You can get the third harmonic from panel (b) with two height readings, no Fourier transform needed. The figure compares two models of a symmetric radio-frequency discharge: one with uniform sheath ions, one with collisionless ions whose density falls towards the wall. Both have the same sinusoidal current and the same fully open sheath width, and each sheath closes once per cycle. Here $y$ is the exposed ion charge per area moved from sheath a to sheath b, starting from equal shares, and $q_0$ is its amplitude.

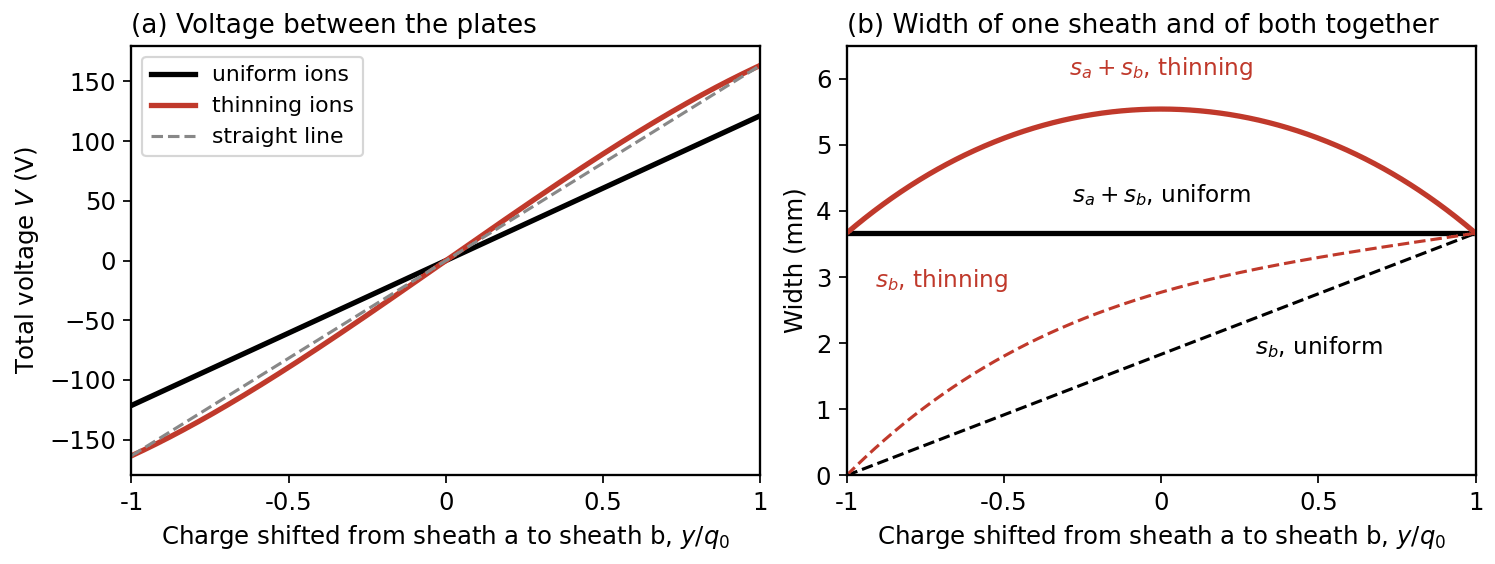

The link between the panels is

$$\frac{dV}{dy}=\frac{s_a+s_b}{\varepsilon_0}.$$

Shift a little charge $dy$, and the field changes by $dy/\varepsilon_0$ across both sheaths, in the same direction. The voltage therefore changes as if across one vacuum gap of width $s_a+s_b$. So the solid curves in (b) are the slopes of the curves in (a), up to a constant factor: a flat line there means a linear capacitor, an arch means a bent $V(y)$.

The dashed red curve shows where the arch comes from. Compare its height at $y=0$ with its right end: half the charge fills much more than half the full width, because the charge left exposed is near the wall, where ions are sparse. At $y=0$ this happens in both sheaths at once.

**Now the number.** Read the rise of the red arch above the solid black line at $y=0$, and divide it by the height of the black line. Call that $r$. The arch is close to a parabola, so with $u=y/q_0$

$$V\propto\int_0^u\left[1+r(1-u'^2)\right]du'=(1+r)\,u-\frac{r}{3}u^3 .$$

Put in $u=\sin\theta$, where $\theta$ is the drive phase, and use $\sin^3\theta=(3\sin\theta-\sin3\theta)/4$:

$$\frac{V_3}{V_1}=\frac{r}{12+9r}.$$

Your readings should give about 3%. An arch that looks large in (b) leaves a small overtone, since integration smooths it and most of the extra slope goes into the fundamental. There is no second harmonic, because the arch is symmetric about $y=0$.

**The amplitude** comes from the right end of the red curve in (a), but that point isn't $V_1$. At the crest $\sin3\theta=-1$, so the peak is $V_1-V_3$. Divide your reading by 0.97 and you get a fundamental just under 170 V, larger than the peak voltage itself.

**The decision:** if a few percent of distortion is acceptable, keep the linear capacitor for the waveform. Don't keep the uniform-ion value for its amplitude, which is too low by more than a quarter compared with the thinning-ion model. Both verdicts assume equal electrodes and full collapse; particle currents to the plates would keep the sheaths partly open and change the numbers.